An ion beam enters a crystal between two atomic planes, and its angular half-width $w$ is unknown. It can be found by tilting the beam and counting the ions that the channel accepts, even if the count has no absolute scale.

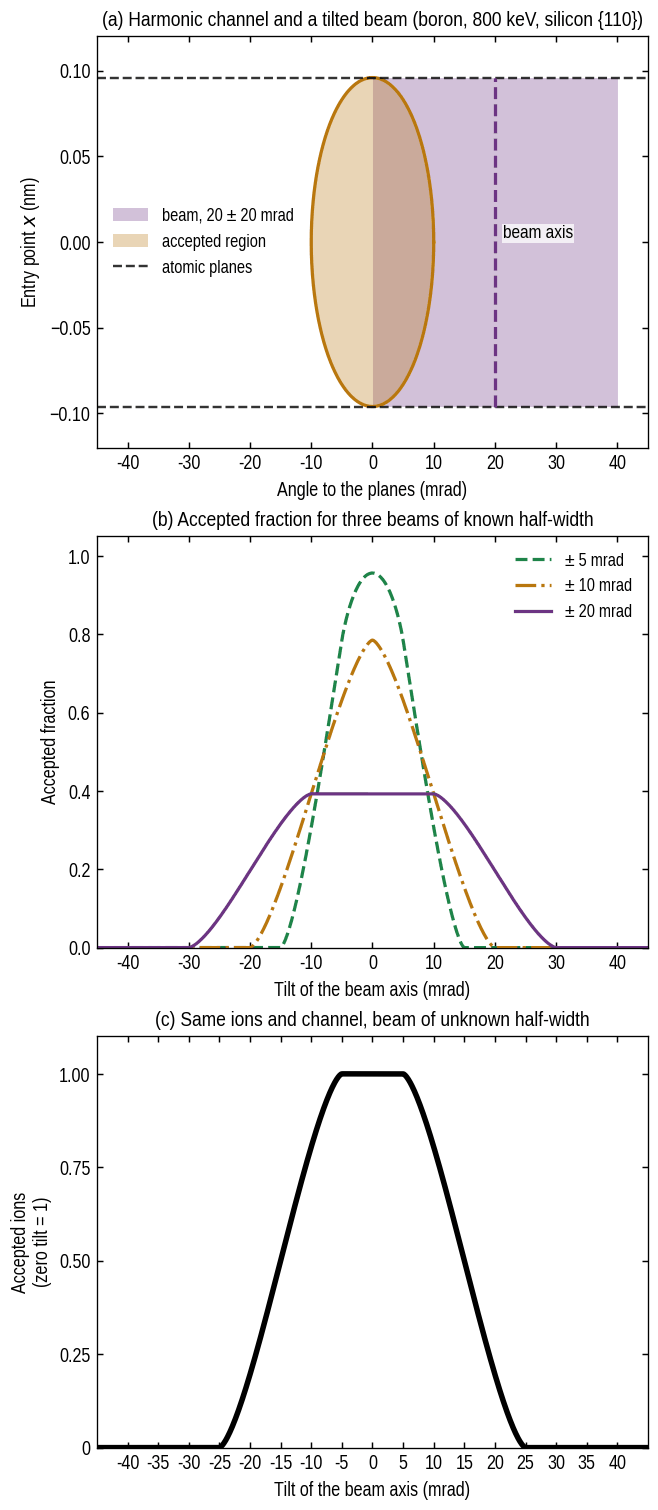

Panel (a) shows why, for a model channel with a parabolic potential. An ion is accepted if its entry point and angle lie inside the ellipse; its later path then never reaches a plane. The beam is a rectangle, evenly filled and sharp-edged, and tilting slides it sideways. In the position drawn, the tilt equals the half-width, so the beam's left edge stands at zero angle and cuts the ellipse into equal halves.

If the beam is wide enough to cover the whole ellipse at zero tilt, the count has therefore dropped to half its maximum exactly when the tilt equals $w$. The purple and orange curves in panel (b) obey this rule. The green one does not: its beam is narrower than the ellipse, and its count is still above 80 % of its maximum at a tilt of 5 mrad.

Now take the black curve in panel (c). Its flat top shows that the ellipse stays wholly covered over a range of tilts, so the rule applies. Follow the right flank down to 0.50 and read the tilt below it: that is $w$.

The flank holds a second parameter. It begins when the beam's edge touches the ellipse and ends when the edge leaves it, so its length along the tilt axis is the full angular width of the ellipse, $2\psi_c$, where $\psi_c$ is the critical angle at mid-channel. The flank spans 20 mrad, giving $\psi_c = 10$ mrad, as in panel (a).

Together the two angles restore the missing scale. On the flat top, the accepted fraction is the area of the ellipse over that of the rectangle, $\pi\psi_c/(4w)$. With your value of $w$, this should come to about 0.52.

The half-height rule needs only an acceptance region symmetric about zero angle, so $w$ can be found without knowing the exact shape of the potential.